# Phase deficit of a deep mask opening

Dear colleague,

Between perfectly conducting walls, the lowest propagating slit mode with its electric field along the slit accumulates less phase than light crossing the same depth of free space. The difference is

$$
\Delta = d\left(k_0-\sqrt{k_0^2-\frac{\pi^2}{w^2}}\right)\;\approx\;\frac{\pi\lambda d}{4w^2},
$$

where $w$ is the slit width, $d$ its depth, $\lambda$ the free-space wavelength and $k_0=2\pi/\lambda$. Below I derive the first expression from Maxwell's equations, bound the error of the second, and evaluate both for your opening.

## Premises and conventions

1. The slit occupies $0<x<w$ and $0<z<d$. It is infinitely long in $y$, and no field depends on $y$.
2. The walls at $x=0$ and $x=w$ are perfect conductors. The air between them has the permittivity $\varepsilon_0$ and permeability $\mu_0$ of vacuum.
3. The electric field points along $y$, parallel to the slit.
4. Light travels towards $+z$. The mode is a forward wave, with no backward wave from the exit face.
5. The wavelength satisfies $\lambda<2w$. Step 3 shows that this puts the lowest mode above cutoff.

Fields carry the time factor $e^{-i\omega t}$, with $\omega=ck_0$ and $c=1/\sqrt{\varepsilon_0\mu_0}$. A forward wave then varies as $e^{i(\beta z-\omega t)}$ with $\beta>0$. Its oscillation at $z=d$ lags its oscillation at $z=0$ by $\beta d$. The deficit $\Delta$ is the free-space lag $k_0d$ minus this lag, so a positive $\Delta$ means that the slit mode lags less.

## Step 1: from Maxwell's equations to one wave equation

With $\mathbf E=E_y(x,z)\,\hat{\mathbf y}$, Faraday's law $\nabla\times\mathbf E=i\omega\mu_0\mathbf H$ gives the two magnetic components

$$
H_x=\frac{i}{\omega\mu_0}\frac{\partial E_y}{\partial z},\qquad
H_z=-\frac{i}{\omega\mu_0}\frac{\partial E_y}{\partial x}.
$$

The $y$ component of Ampère's law, $\nabla\times\mathbf H=-i\omega\varepsilon_0\mathbf E$, reads

$$
\frac{\partial H_x}{\partial z}-\frac{\partial H_z}{\partial x}=-i\omega\varepsilon_0E_y .
$$

Inserting $H_x$ and $H_z$ and multiplying by $-i\omega\mu_0$ gives

$$
\frac{\partial^2E_y}{\partial x^2}+\frac{\partial^2E_y}{\partial z^2}+k_0^2E_y=0,
\qquad k_0^2=\omega^2\varepsilon_0\mu_0 .
$$

The tangential electric field vanishes at a perfect conductor. Since $E_y$ is tangential to both walls,

$$
E_y(0,z)=E_y(w,z)=0 .
$$

The field must therefore bend across the slit to reach zero at both sides. The next step finds how much of the wavenumber this bending uses.

## Step 2: the transverse profile

A mode keeps its profile as it travels, so I write $E_y=X(x)e^{i\beta z}$. The wave equation becomes

$$
X''+\kappa^2X=0,\qquad \kappa^2=k_0^2-\beta^2,\qquad X(0)=X(w)=0 .
$$

The constant $\kappa^2$ has to be real and positive. To see this, multiply the equation by $X^*$ and integrate across the slit. The boundary term of the integration by parts vanishes because $X$ is zero at both walls, which leaves

$$
\kappa^2\int_0^w|X|^2\,dx=\int_0^w|X'|^2\,dx .
$$

The right side is real and nonnegative. It could vanish only for a constant $X$, and the wall conditions would make that constant zero. Hence $\kappa^2>0$ for every nonzero mode.

The condition at $x=0$ now selects $X=A\sin\kappa x$, and the condition at $x=w$ requires $\sin\kappa w=0$. The allowed values are

$$
\kappa_n=\frac{n\pi}{w},\qquad n=1,2,3,\ldots
$$

The lowest mode has $n=1$: one half-wave fits between the walls.

## Step 3: the propagation constant

For the lowest mode, $\kappa_1=\pi/w$ and

$$
\beta=\sqrt{k_0^2-\frac{\pi^2}{w^2}} .
$$

The square root is real and positive when $k_0>\pi/w$, which is the same condition as $\lambda<2w$. The cutoff wavelength is therefore $2w$.

The energy flow confirms the sign of the root. From Step 1, $H_x=-\beta E_y/(\omega\mu_0)$, so the time-averaged power flow along $z$ is

$$
S_z=-\frac12\,\mathrm{Re}\left(E_yH_x^*\right)=\frac{\beta}{2\omega\mu_0}|E_y|^2 .
$$

It points towards $+z$ for $\beta>0$, as premise 4 demands.

## Step 4: the phase deficit

Between entrance and exit the mode acquires the factor $e^{i\beta d}$. Free-space light travelling along $z$ acquires $e^{ik_0d}$ over the same distance. Dividing the first by the second gives

$$
\frac{e^{i\beta d}}{e^{ik_0d}}=e^{-i\Delta},\qquad
\Delta=(k_0-\beta)d=d\left(k_0-\sqrt{k_0^2-\frac{\pi^2}{w^2}}\right).
$$

Since $0<\beta<k_0$, the deficit is positive. If your simulation code uses the time factor $e^{+i\omega t}$, the relative factor becomes $e^{+i\Delta}$. The physical statement is unchanged: the slit mode lags less.

## Step 5: why a zigzag path gives a smaller lag

The mode can be split into two plane waves:

$$
\sin(\kappa_1x)\,e^{i\beta z}=\frac{1}{2i}\left[e^{i(\beta z+\kappa_1x)}-e^{i(\beta z-\kappa_1x)}\right].
$$

Both have wavenumber $\sqrt{\beta^2+\kappa_1^2}=k_0$. They travel at angles $\pm\theta$ to the slit axis, with

$$
\sin\theta=\frac{\kappa_1}{k_0}=\frac{\lambda}{2w},\qquad
\cos\theta=\frac{\beta}{k_0}.
$$

The deficit takes the compact form

$$
\Delta=k_0d(1-\cos\theta).
$$

This may look paradoxical, because a ray at angle $\theta$ covers the longer path $d/\cos\theta$. The resolution is that the ray also moves sideways. Unfold its reflections into a straight line, so that it reaches depth $d$ displaced by $d\tan\theta$. The phase along the ray is $k_0d/\cos\theta$, of which $\kappa_1d\tan\theta$ belongs to the sideways displacement. The phase change at fixed $x$ is the remainder:

$$
\frac{k_0d}{\cos\theta}-k_0\sin\theta\,d\tan\theta
=k_0d\,\frac{1-\sin^2\theta}{\cos\theta}=k_0d\cos\theta=\beta d .
$$

The smaller phase lag does not mean that a pulse arrives earlier. Squaring the dispersion relation gives $\omega^2=c^2(\beta^2+\pi^2/w^2)$, and differentiating at fixed $w$ gives the group velocity

$$
v_g=\frac{d\omega}{d\beta}=\frac{c^2\beta}{\omega}=c\cos\theta .
$$

To first order in its bandwidth, a pulse envelope needs the time $d/(c\cos\theta)$ to cross the slit, which is longer than $d/c$. The phase fronts run ahead of free-space light while the envelope falls behind it.

## Step 6: the short formula and its error

The identity $(1-\cos\theta)(1+\cos\theta)=\sin^2\theta$ turns the deficit into

$$
\Delta=\frac{k_0d\sin^2\theta}{1+\cos\theta}.
$$

Well above cutoff means $\lambda\ll2w$, so $\sin\theta$ is small and $\cos\theta$ is close to one. Replacing the denominator by 2 gives the approximate deficit

$$
\Delta_{\rm a}=\frac{k_0d}{2}\sin^2\theta
=\frac12\,\frac{2\pi}{\lambda}\,d\,\frac{\lambda^2}{4w^2}
=\frac{\pi\lambda d}{4w^2}.
$$

The ratio of the two expressions follows without further approximation:

$$
\frac{\Delta_{\rm a}}{\Delta}=\frac{1+\cos\theta}{2}.
$$

The short formula therefore underestimates the deficit. Its fractional shortfall is

$$
1-\frac{\Delta_{\rm a}}{\Delta}=\frac{1-\cos\theta}{2}
=\frac{\sin^2\theta}{2(1+\cos\theta)}
<\frac{\sin^2\theta}{2}=\frac{\lambda^2}{8w^2}.
$$

This gives you a criterion for using it. If you accept a fractional shortfall $\epsilon$, a width $w\geq\lambda/\sqrt{8\epsilon}$ is sufficient, provided that the mode is above cutoff. The depth does not enter this criterion, because both expressions are proportional to $d$.

## Step 7: what changes with the width

Differentiating the full deficit at fixed wavelength and depth gives

$$
\frac{\partial\Delta}{\partial w}=-d\,\frac{\partial\beta}{\partial w}
=-\frac{\pi^2d}{\beta w^3}.
$$

The sign is negative: a narrower opening has a larger deficit. Two openings of equal depth but different width therefore give their lowest modes different phases, even when both modes start in phase at the entrance.

## Step 8: extracting this phase from a computed field

The deficit belongs to one mode. A forward field in the slit can contain several, and at depth $z$ it has the form

$$
E_y(x,z)=\sum_n A_n\sin\left(\frac{n\pi x}{w}\right)e^{i\beta_nz},
\qquad \beta_n=\sqrt{k_0^2-\frac{n^2\pi^2}{w^2}} .
$$

Modes with $n<2w/\lambda$ propagate. Their propagation constants differ, so the phase at one point of the exit plane is in general a mixture of their contributions.

The lowest mode can be isolated by projection. The sine profiles are orthogonal on $0<x<w$, and $\int_0^w\sin^2(\pi x/w)\,dx=w/2$. Hence

$$
a(z)=\frac2w\int_0^wE_y(x,z)\sin\left(\frac{\pi x}{w}\right)dx=A_1e^{i\beta z}.
$$

Evaluate this integral at the entrance and exit planes of the slit. The phase of $a(d)/a(0)$ is $\beta d$, up to whole turns, and $\Delta$ follows by subtracting it from $k_0d$. Premise 4 matters here: a backward wave would add a term proportional to $e^{-i\beta z}$ to $a(z)$, and the phase of the ratio would then no longer be $\beta d$ in general.

## Your opening in numbers

Take the opening of width $w=$ 360 nm in a metal absorber of thickness $d=$ 150 nm, at $\lambda=$ 193 nm. I model the metal as a perfect conductor, so the values below belong to that model.

The cutoff wavelength is $2w=$ 720 nm, which exceeds the illumination wavelength, so the lowest mode propagates. The number of propagating modes with this polarization is 3, and the deficit below is that of the lowest one.

The plane-wave angle follows from $\sin\theta=\lambda/(2w)=$ 0.2681, which gives $\theta=$ 15.5°. The two wavenumbers are

- in free space, $k_0=$ 0.032555 nm$^{-1}$;
- in the slit, $\beta=$ 0.031364 nm$^{-1}$.

Over the absorber thickness, free-space light lags by $k_0d=$ 4.883 rad and the slit mode by $\beta d=$ 4.705 rad. The full formula gives the deficit

$$
\Delta=0.1787\ \text{rad},
$$

or 10.2°. This is the phase that free-space light acquires over 5.49 nm. The short formula gives $\Delta_{\rm a}=$ 0.1754 rad, or 10.1°, a shortfall of 1.83 percent. In this model, the lowest mode leaves your opening with its phase lag reduced by 10.2° relative to free-space light over the same depth.

The two formulas nearly coincide at your width, but in narrower slits the deficit grows and the short formula falls visibly below the full one. Both are plotted against the slit width $w$ above cutoff, with the wavelength fixed at $\lambda=$ 193 nm and the depth at $d=$ 150 nm.

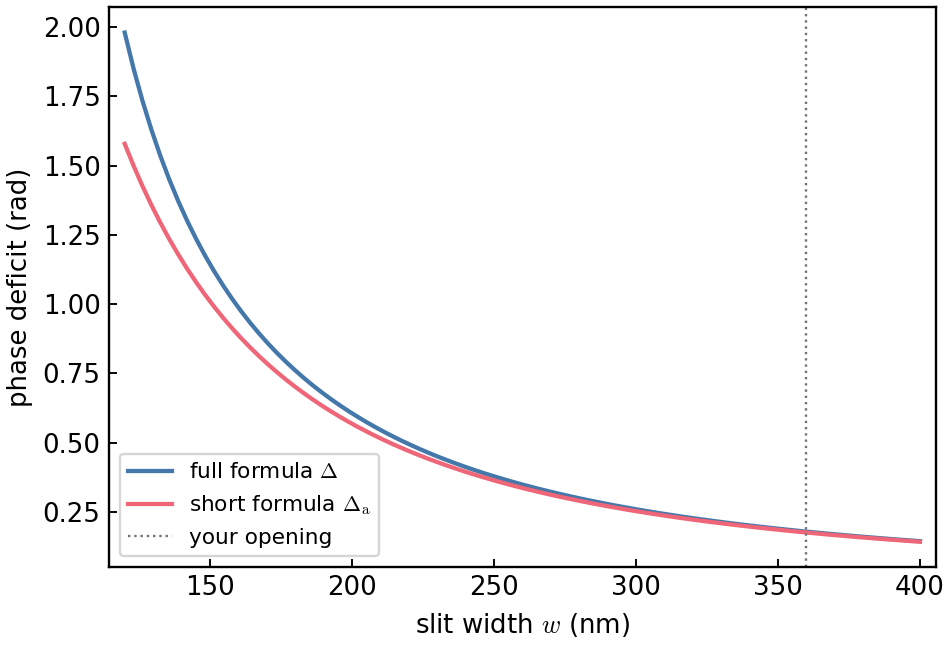

